# How much friction can the Dyakonov–Shur instability tolerate, and which drift is best?

## Question

I am modelling a 50 nm InGaAs HEMT at 300 K as a gated electron fluid, with the density fixed at the source and the current fixed at the drain. I want a steady drift $v_0$ to amplify plasma waves of speed $s$ in a channel of length $L$, against a momentum relaxation time $\tau$. Can a short $\tau$ be made up for by driving the electrons faster? If there is a limit, where is it, which drift is best, and how do the threshold and the optimum scale with $L$, $\tau$ and $s$?

## Answer

For uniform subsonic flow, and to first order in the friction, the waves grow when

$$(1-M^2)\,\operatorname{artanh}M>\frac{L}{2s\tau},\qquad M=\frac{v_0}{s}.$$

The left side peaks at 0.448 for $M=$ 0.648, so in this approximation no subsonic drift suffices unless $s\tau/L>$ 1.12. This is derived below, with its limits, its next correction and the role of the uniform flow.

### The model

Take a two-dimensional electron fluid without viscosity, in one spin-degenerate parabolic band of mass $m$, with sheet density $n$, velocity $v$ and constant $\tau$. The gate acts through a local capacitance per area $C=\varepsilon_r\varepsilon_0/d$, where $d$ is the gate distance.

The pressure is that of an ideal Fermi gas compressed at constant entropy per particle. With $\mathcal D=m/\pi\hbar^2$ and the reduced chemical potential $\eta$, the unperturbed density and pressure are

$$n_0=\mathcal D k_BT\ln(1+e^\eta),\qquad P_0=\mathcal D(k_BT)^2\int_0^\infty\frac{\xi\,d\xi}{1+e^{\xi-\eta}}.$$

Constant entropy per particle means constant $\eta$, so $P\propto n^2$. The pressure force per electron is then proportional to $\partial_xn$, as is the gate force, and the two combine:

$$\partial_tn+\partial_x(nv)=0,\qquad \partial_tv+v\,\partial_xv=-\frac{s^2}{n_0}\partial_xn-\frac v\tau+\frac Fm, \tag{1}$$

$$s^2=\frac{e^2n_0}{mC}+\frac{2P_0}{mn_0}.$$

Here $F=mv_0/\tau$ is a constant applied force that balances the friction on the steady flow. It is a premise of the model, and it makes $n=n_0$, $v=v_0$ a solution. Electrons move from the source at $x=0$ to the drain at $x=L$, with $0\le M<1$. The density is held fixed at the source and the flux $nv$ at the drain.

### Dimensional analysis

The linearised problem contains $L$, $s$, $v_0$ and $\tau$. These four quantities involve two dimensions, length and time, so they form two independent groups:

$$M=\frac{v_0}{s},\qquad g=\frac{L}{2s\tau}.$$

Every complex frequency is $s/L$ times a function of $M$ and $g$, and the threshold is a curve in the $(M,g)$ plane. Density, temperature, mass and gate distance act through $s$ and $\tau$.

Measure $x$ in units of $L$ and $t$ in units of $L/s$. For $\rho=\delta n/n_0$ and $u=\delta v/s$, equation (1) gives

$$(\partial_t+M\partial_x)\rho+\partial_xu=0,\qquad(\partial_t+M\partial_x+2g)u+\partial_x\rho=0, \tag{2}$$

with $\rho=0$ at $x=0$ and $M\rho+u=0$ at $x=1$.

### The mode equation

Use waves $e^{i(kx-\omega t)}$, so that $\operatorname{Im}\omega>0$ means growth. Equation (2) requires $(\omega-Mk)(\omega-Mk+2ig)=k^2$. With $a=1-M^2$ and $\Omega=\omega+ig$, the two roots are

$$k_\pm=\frac{-M\Omega\pm R}{a},\qquad R^2=\Omega^2+ag^2.$$

The source condition makes the two density amplitudes opposite. By continuity each wave carries the flux $M\rho+u=\omega\rho/k$, so the drain condition becomes $e^{i(k_+-k_-)}=k_+/k_-$. Its logarithm is

$$R=a\left[\frac{p\pi}{2}+i\operatorname{artanh}\frac{M\Omega}{R}\right],\qquad p=1,3,5,\dots \tag{3}$$

Without friction $R=\Omega=\omega$, and the solution is

$$\Omega_0=w+if,\qquad w=\frac{p\pi a}{2},\qquad f(M)=(1-M^2)\operatorname{artanh}M. \tag{4}$$

The growth rate $f$ is the logarithm of the amplitude gain per round trip, $(1+M)/(1-M)$, divided by the round-trip time $1/(1+M)+1/(1-M)=2/a$. As $M\to1$ the logarithm diverges more slowly than the time, so $f\to0$.

Written for $\Omega$, equation (3) contains the friction through $g^2$. The whole first-order effect is therefore the shift $\omega=\Omega-ig$, which lowers the growth rate of every mode by $1/(2\tau)$ in physical units.

For the next order at fixed $M$, insert $\Omega/R\simeq1-ag^2/(2\Omega_0^2)$ in (3). This gives $R\simeq\Omega_0-iMag^2/(2\Omega_0^2)$, and hence

$$\omega=\Omega_0-ig-\frac{a(\Omega_0+iM)}{2\Omega_0^2}\,g^2+O(g^4).$$

Its imaginary part is

$$\operatorname{Im}\omega=f-g+cg^2+O(g^4),\qquad c=\frac{a\,[f^2(M+f)-w^2(M-f)]}{2(w^2+f^2)^2}. \tag{5}$$

To first order in $g$, growth requires

$$f(M)>g. \tag{6}$$

### Optimum drift and loss threshold

The derivatives of $f$ are

$$f'=1-2M\operatorname{artanh}M,\qquad f''=-2\operatorname{artanh}M-\frac{2M}{a},\qquad f'''=-\frac{4}{a^2}.$$

Since $f''<0$ for $0<M<1$ and $f$ vanishes at both ends, there is a single maximum. Its position $M_*$ and height $f_*$ obey

$$M_*\operatorname{artanh}M_*=\frac12,\qquad f_*=\frac{1-M_*^2}{2M_*}.$$

The root is $M_*=$ 0.648, with $f_*=$ 0.448. At this order the best drift, $M_*s$, is independent of $L$ and $\tau$.

For $g<f_*$, criterion (6) holds in a window $M_-<M<M_+$. The window closes at $g=f_*$, so growth needs $s\tau/L>M_*/(1-M_*^2)=$ 1.12. Below that value a faster drift cannot make up for the friction.

The second-order term moves this threshold little. For the lowest mode, $p=1$, the coefficient at $M_*$ is $c=$ 0.015. Solving the full equation (3) numerically for this mode with real $\omega$, and maximising $g$ over $M$, gives $g=$ 0.451 at $M=$ 0.654. The limit on $s\tau/L$ becomes 1.11, within one per cent of the first-order value.

### Small friction: the lower edge

For small $M$,

$$f=M-\tfrac23M^3+O(M^5).$$

Inverting $f=g$ gives $M_-=g+\tfrac23g^3+O(g^5)$, or

$$v_-=\frac{L}{2\tau}\left[1+\frac16\left(\frac{L}{s\tau}\right)^2+\dots\right]. \tag{7}$$

Both terms also hold for the full equation (3). The coefficient $c$ is of order $M^3$, and the $g^4$ term of (5) vanishes at $M=0$, so neither enters $M_-$ before order $g^5$.

The wave speed drops out of the leading term of (7). Every coefficient in the series of $f$ after the first is negative, so $f<M$, and (6) requires a transit time $L/v_0$ shorter than $2\tau$. Raising $s$ lowers the threshold drift towards $L/(2\tau)$ and cannot take it below that value.

### Small friction: the upper edge

Put $M=1-\delta$. Then

$$f=\delta\ln\frac2\delta-\frac{\delta^2}{2}\left(\ln\frac2\delta+1\right)+\dots$$

Let $\Lambda$ be the larger root of $\Lambda e^{-\Lambda}=g/2$. The first term alone gives $\delta=g/\Lambda$, and the second corrects this to

$$1-M_+\simeq\frac g\Lambda\left[1+\frac{g\,(\Lambda+1)}{2\Lambda(\Lambda-1)}\right].$$

The window thus fills the subsonic range as $g\to0$. Along this edge, the ratio of the second-order to the first-order friction term in (5) is $cg$, which approaches $1/(2\operatorname{artanh}M)\simeq1/\Lambda$ in the limit $g\to0$. Here and below, $M_+$ denotes the root of the first-order criterion (6).

### Friction close to the threshold

Expand $f$ about its maximum, with the curvature

$$\kappa=-f''(M_*)=\frac{1+M_*^2}{M_*(1-M_*^2)},$$

which equals 3.78. With $\Delta=f_*-g$, the quadratic term sets the width of the window and the cubic term shifts both edges downwards:

$$M_\pm=M_*\pm\sqrt{\frac{2\Delta}{\kappa}}-\frac{4\Delta}{3\kappa^2(1-M_*^2)^2}+O(\Delta^{3/2}). \tag{8}$$

The width vanishes as $\sqrt\Delta$, while the peak growth rate $(s/L)\Delta$ vanishes linearly.

Define the crossover between (7) and (8) as the friction at which they miss the root $M_-$ of (6) by equal amounts. It lies at $g=$ 0.30, or $s\tau/L=$ 1.7, where each is off by 1.4 per cent.

### Large friction

At rest, equation (3) has a closed solution for any $g$:

$$\omega=-ig\pm\sqrt{\frac{p^2\pi^2}{4}-g^2}.$$

The lowest mode stops oscillating at $g=\pi/2$, that is at $s\tau/L=1/\pi$. Since $\pi/2>f_*$, the growth window closes while the mode at rest is still underdamped.

For $g\gg1$ the slower root decays at the rate

$$-\operatorname{Im}\omega=\frac{\pi^2}{8g}\left(1+\frac{\pi^2}{16g^2}+\dots\right).$$

In physical units the leading term is $\pi^2s^2\tau/(4L^2)$, which is diffusion with the coefficient $s^2\tau$. The characteristic time therefore changes from $L/s$ to $L^2/(s^2\tau)$ across $g=\pi/2$.

### Removing the balancing force

If $F=0$, a density gradient has to drive the steady current. Let $n_0$, $v_0$, $s$, $M$ and $g$ now denote source values. With $nv=n_0v_0$, the steady form of (1) is

$$\left(\frac{s^2v_0}{v^3}-1\right)\frac{dv}{dx}=\frac1\tau. \tag{9}$$

The relative density slope at the source, taken over one channel length, is

$$\lambda=-\frac Ln\frac{dn}{dx}=\frac{2gM}{1-M^2}.$$

On the curve $g=f(M)$ this becomes $\lambda=2M\operatorname{artanh}M$. At the lower edge for small friction, $\lambda\simeq2g^2$, so the flow is nearly uniform even without $F$. Where the window closes, $\lambda=1$ by the equation for $M_*$. The number 1.12 therefore belongs to the flow kept uniform by $F$.

Without $F$ there is also a limit on the drift itself. The local wave speed is $s\sqrt{v_0/v}$, and the flow reaches it at $v=sM^{1/3}$. Integrating (9) up to that point shows that the flow stays subsonic along the whole channel if

$$2g<\frac1{2M}+M-\frac32M^{1/3}. \tag{10}$$

The right side decreases to zero at $M=1$, so equality defines a largest source Mach number $M_{\rm ch}$, at which the flow chokes. Feeding such a channel at $M_*$ requires $s\tau/L>$ 8.2.

### Numbers for the 50 nm channel at 300 K

Represent the InGaAs channel by these assumed round parameters, so that all the results below are the model's:

- effective mass $m=$ 0.04 $m_e$;
- sheet density $n_0=$ 10¹² cm⁻²;
- gate distance $d=$ 10 nm, with $\varepsilon_r=$ 13;
- mobility $\mu=$ 10000 cm²/(V s), with $\tau=m\mu/e$.

They give $\tau=$ 0.227 ps and $s=$ 1.00 × 10⁶ m/s. The pressure term supplies 39 per cent of $s^2$. Then $s\tau/L=$ 4.56 and $g=$ 0.110, on the small-friction side of the crossover between (7) and (8).

Growth starts at $v_-=$ 1.11 × 10⁵ m/s, compared with the leading estimate $L/(2\tau)=$ 1.10 × 10⁵ m/s. The corresponding current per gate width is $en_0v_-=$ 178 A/m. To first order in $g$ the lowest mode has the frequency $(1-M^2)s/(4L)$, which is 4.95 THz at this onset.

The optimum drift is 6.49 × 10⁵ m/s. There the frequency has fallen to 2.91 THz, and the net amplitude growth rate is 6.77 ps⁻¹.

The table varies the length with the other parameters fixed. The edges $M_\pm$ are roots of (6), the peak growth rate is $(s/L)(f_*-g)$, and $M_{\rm ch}$ is the limit (10) for $F=0$.

| $L$ (nm) | $g$ | $M_-$ | $M_+$ | Peak growth rate (ps⁻¹) | $M_{\rm ch}$ |
|---|---|---|---|---|---|
| 25 | 0.0549 | 0.0550 | 0.989 | 15.7 | 0.662 |
| 50 | 0.110 | 0.111 | 0.974 | 6.77 | 0.558 |
| 100 | 0.220 | 0.227 | 0.932 | 2.29 | 0.439 |
| 200 | 0.439 | 0.577 | 0.714 | 0.0437 | 0.316 |

The window closes at $L=2f_*s\tau=$ 204 nm. At the fixed length of 50 nm it closes when the mobility drops to 2450 cm²/(V s).

The frictionless growth rate $f(M)$ is plotted against the Mach number, with horizontal lines at the friction $g=L/(2s\tau)$ of three channel lengths, for fixed $s=$ 1.00 × 10⁶ m/s and $\tau=$ 0.227 ps. To first order in $g$, waves on the uniform flow grow where the curve lies above the line, between the crossings $M_-$ and $M_+$. This window covers most of the subsonic range at 50 nm, but at 200 nm it has shrunk to a narrow interval around $M_*=$ 0.648, where the curve peaks at $f_*=$ 0.448.

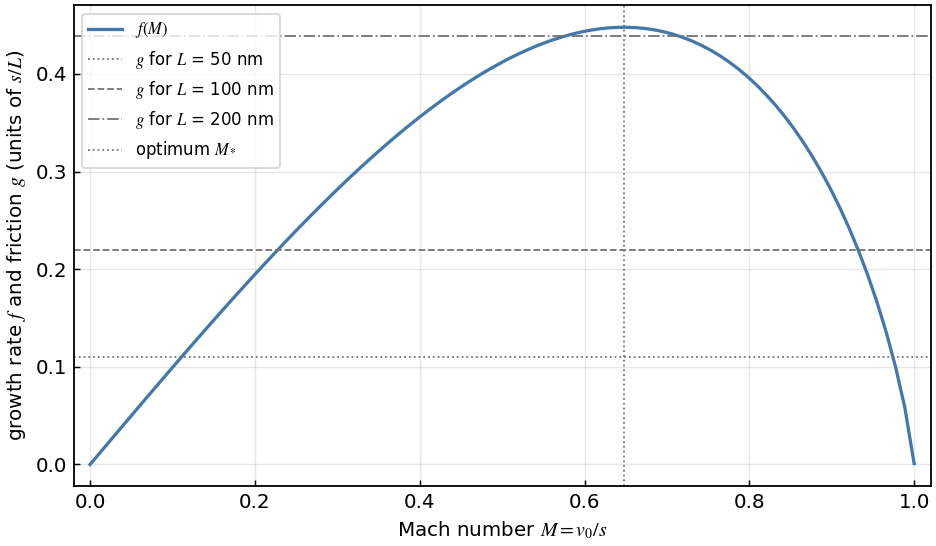

Without the balancing force, the 50 nm channel reaches the drift $v_-$ with a density slope of $\lambda=$ 0.025, but it chokes before its source Mach number reaches $M_*$. The 200 nm channel chokes before its source Mach number reaches $M_-$.